# Optimum replication of a many-ported register array

**The annotated statement.** A register array has $R$ read ports and $W$ write ports. Its cell is a square of side $a$ plus the number of ports, in units of the wire pitch. If $k$ copies share the read ports evenly and each copy retains all write ports, the cells of one stored bit occupy

$$A(k)=k\left(a+W+\frac{R}{k}\right)^2 .$$

Over real $k\ge 1$ the minimum is $4R(a+W)$, at $k=R/(a+W)$, provided this ratio is at least 1. Otherwise the minimum is $(a+W+R)^2$, at $k=1$.

**Conventions.** Areas are in squared wire pitches per stored bit and count cells alone. Each port adds one word line to the height of the cell and one bit line to its width. The length $a$ is the side that the cell would have without ports. The abbreviation $b=a+W$ is used throughout, with $a>0$, $W\ge1$ and $R\ge1$, so that $b>1$.

---

## Comment 1, at "each copy retains all write ports"

**Problem.** In one cycle, up to $W$ different registers may be written, one through each write port. In the next cycle any read port may ask for any register. Each read port is wired to one copy. Show that every copy that serves a read port needs $W$ write ports, and find the area of a copy that serves $r$ read ports.

**Solution.** Suppose that a copy has fewer than $W$ write ports. In a cycle that writes $W$ different registers, at least one new value fails to enter this copy. A read port wired to it may ask for that register in the next cycle, and it then receives the old value. So $W$ write ports are necessary.

They are also sufficient. Write port number $j$ of every copy receives the same address and data, so copies that start equal stay equal.

The cell of this copy therefore has $W+r$ ports and the side $a+W+r=b+r$. Its area is

$$(b+r)^2 .$$

Replication divides the read ports but repeats $b$, which contains the write ports, in every copy.

---

## Comment 2, at "share the read ports evenly"

**Problem.** Let $k$ copies serve $r_1,\dots,r_k$ read ports, with $\sum r_i=R$. Show that equal shares give the smallest area for fixed $k$. Then find the area when $k$ does not divide $R$.

**Solution.** Write $r_i=R/k+d_i$. The sum of the $d_i$ is zero, so the terms linear in $d_i$ cancel:

$$\sum_{i=1}^{k}(b+r_i)^2=k\left(b+\frac{R}{k}\right)^2+\sum_{i=1}^{k}d_i^2=A(k)+\sum_{i=1}^{k}d_i^2 .$$

The last sum is never negative, and it vanishes for equal shares. Hence $A(k)$ is a lower bound for $k$ copies, and it is attained when $k$ divides $R$.

Now let $R=kq+s$ with whole $q$ and $0\le s<k$. If two shares satisfy $u\ge v+2$, moving one port from the larger to the smaller changes the sum of squares by

$$(u-1)^2+(v+1)^2-u^2-v^2=-2(u-v-1)<0 .$$

The total number of ports is unchanged, so the area falls by the same amount. In the best allocation the shares thus differ by at most one: $s$ copies serve $q+1$ ports and $k-s$ copies serve $q$. Their deviations are $1-s/k$ and $-s/k$, which gives

$$\sum_{i=1}^{k} d_i^2=s\left(1-\frac{s}{k}\right)^2+(k-s)\frac{s^2}{k^2}=\frac{s(k-s)}{k}.$$

The smallest area with $k$ copies is therefore

$$A_{\text{whole}}(k)=A(k)+\frac{s(k-s)}{k}.$$

---

## Comment 3, at "the minimum is $4R(a+W)$"

**Problem.** Treat $k$ as a real number. Find the minimum of $A(k)$ without assuming that a stationary point is a minimum, and explain the role of the condition $k\ge1$.

**Solution.** Expand the square and separate a new one:

$$A(k)=kb^2+2bR+\frac{R^2}{k}=4bR+\left(b\sqrt{k}-\frac{R}{\sqrt{k}}\right)^2 .$$

The bracket vanishes at

$$k^*=\frac{R}{b}=\frac{R}{a+W},\qquad A(k^*)=4bR=4R(a+W).$$

This proves a global minimum over all positive $k$. At this point each copy serves $R/k^*=b$ read ports. The read ports then take up half the side of the cell, which is $2b$.

The condition $k\ge1$ enters through the slope

$$\frac{dA}{dk}=b^2-\frac{R^2}{k^2}.$$

If $R<b$, the slope is positive for every $k\ge1$. The area grows from the first copy onward, and the minimum on the permitted range is $A(1)=(b+R)^2$.

The difference between a single copy and the unrestricted minimum is

$$A(1)-4bR=(R-b)^2 .$$

For $R>b$ this is the saving that a real-valued $k$ would bring. For $R<b$ it is also positive, but no saving corresponds to it, because the lower value belongs to less than one copy. The sign of this difference therefore cannot decide whether to replicate; the size of $R/b$ must be checked first.

The upper limit $k\le R$, which gives every copy at least one read port, is met by $k^*$ because $b>1$.

---

## Comment 4, at "provided this ratio is at least 1"

**Problem.** The number of copies is whole. For even shares, find when $k+1$ copies take less area than $k$. Apply the rule to an array with $b=6$ and $R=8$.

**Solution.** From the expanded form of $A(k)$,

$$A(k+1)-A(k)=b^2+R^2\left(\frac{1}{k+1}-\frac{1}{k}\right)=b^2-\frac{R^2}{k(k+1)} .$$

One more copy lowers $A$ exactly when

$$\frac{R}{b}>\sqrt{k(k+1)} .$$

The step from one copy to two requires $R/b>\sqrt2$, and $R/b>1$ is not enough. Between these two values the real-valued optimum lies above one copy, yet one copy beats two.

The example falls in this gap, since $R/b$ is 1.33 and $\sqrt2$ is 1.41. The areas are:

- one copy: 196;
- two copies with four read ports each: 200;
- the real-valued minimum $4bR$: 192.

The last value is a lower bound that neither whole number of copies reaches. The ratio $R/b\ge1$ is thus the condition for the formula $4bR$ on the real range $k\ge1$. It is not the condition for building a second copy.

One, two and three copies with even shares are compared by their areas $A(k)$, each divided by $4bR$ and drawn against $R/b$. The curve for one copy touches the level of $4bR$ at $R/b=1$, but it stays below the curve for two copies until $R/b=\sqrt2$.

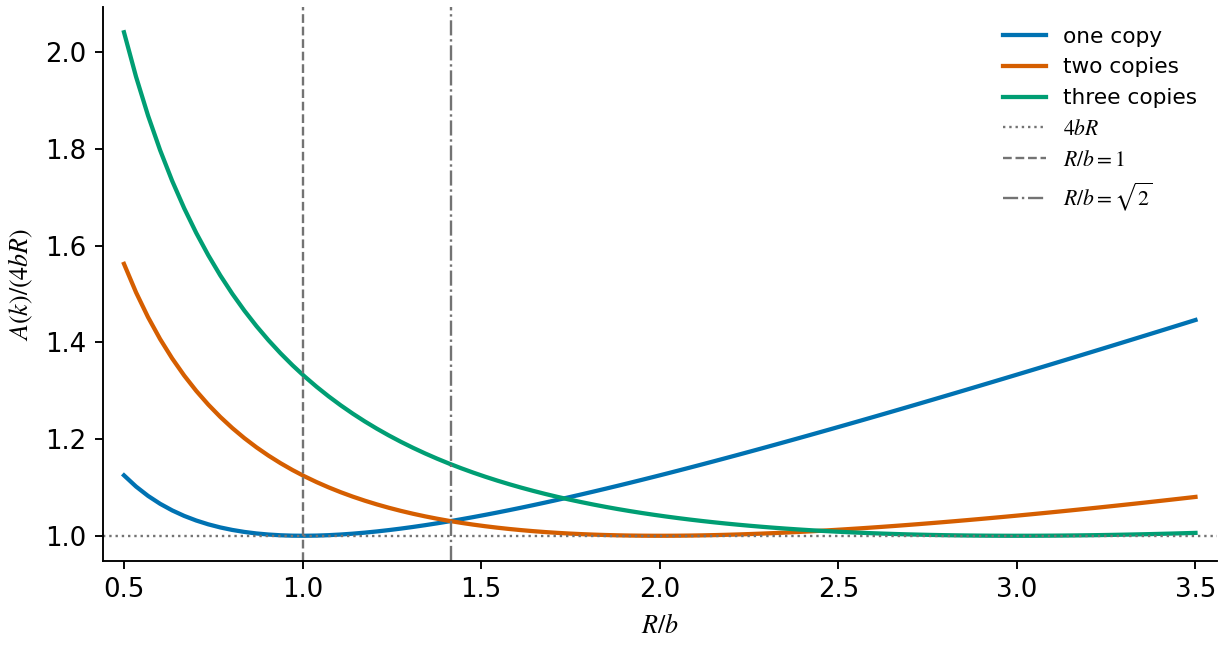

---

## Comment 5, at the choice between one copy and several

**Problem.** Find a criterion for a single copy to be best that holds for whole read ports, any number of copies and any division of the ports. Take $R\ge2$.

**Solution.** Compare two copies that serve $u$ and $v$ read ports with one copy that serves all $u+v$:

$$(b+u+v)^2-(b+u)^2-(b+v)^2=2uv-b^2 .$$

Merging removes one repeated $b^2$ and adds the cross term $2uv$. It does not increase the area if $2uv\le b^2$.

The product $uv$ has a largest value. From $4uv=(u+v)^2-(u-v)^2$ and $u+v\le R$, it is greatest when all $R$ ports are divided as evenly as whole numbers allow:

$$uv\le\left\lfloor\frac{R}{2}\right\rfloor\left\lceil\frac{R}{2}\right\rceil .$$

Suppose first that

$$2\left\lfloor\frac{R}{2}\right\rfloor\left\lceil\frac{R}{2}\right\rceil\le b^2 .$$

Then any two copies in any allocation can be merged without an increase in area. Repeating the step leads to a single copy, which is therefore at least as good as every alternative.

Suppose instead that the left side exceeds $b^2$. Splitting the single copy as evenly as possible then lowers the area, so the single copy is not best. The inequality is thus both necessary and sufficient.

For $b=6$ the right side is 36. With $R=8$ the left side is 32, and one copy is best. With $R=9$ it is 40, and splitting pays: one copy takes 225, while two copies with four and five read ports take 221. The left side does not decrease as $R$ grows, so nine is the smallest number of read ports for which replication saves area at this $b$.

---

## Comment 6, at the use of the result

**Problem.** A register array has 4 read ports, 2 write ports and $a$ = 4. Find the best number of copies and the area per stored bit. Confirm the answer by listing every division of the read ports. How small would $a$ have to be for two copies to win?

**Solution.** Here $b=a+W$ is 6, and the real-valued optimum is

$k^*=R/b$ = 0.667.

This is below 1, so by Comment 3 the minimum on the permitted range lies at $k=1$. The formula $4R(a+W)$ would give 96, but that area belongs to a fraction of a copy and cannot be built. The correct value is

$(a+W+R)^2$ = 100 squared pitches per stored bit,

for a cell of side 10 pitches.

Comment 5 confirms this for whole ports. The most even division has $u=v=2$, so $2uv=8$, while $b^2$ is 36. The complete list of divisions, with areas $\sum(b+r_i)^2$, is:

| Read ports per copy | Copies | Area in squared pitches |
|---|---:|---:|
| 4 | 1 | 100 |
| 2 + 2 | 2 | 128 |
| 3 + 1 | 2 | 130 |
| 2 + 1 + 1 | 3 | 162 |
| 1 + 1 + 1 + 1 | 4 | 196 |

The best replicated version, 2 + 2, needs 28 squared pitches more than the single copy, an increase of 28 percent. This difference equals $b^2-2uv$: the second copy repeats $b^2$ and removes a cross term of 8.

For two copies to win with the same ports, $b^2<8$ is required, hence

$$a<\sqrt8-W .$$

With the given write ports the limit is 0.828 pitches. The given $a$ lies above it, so **a single copy with all four read ports and both write ports is best**.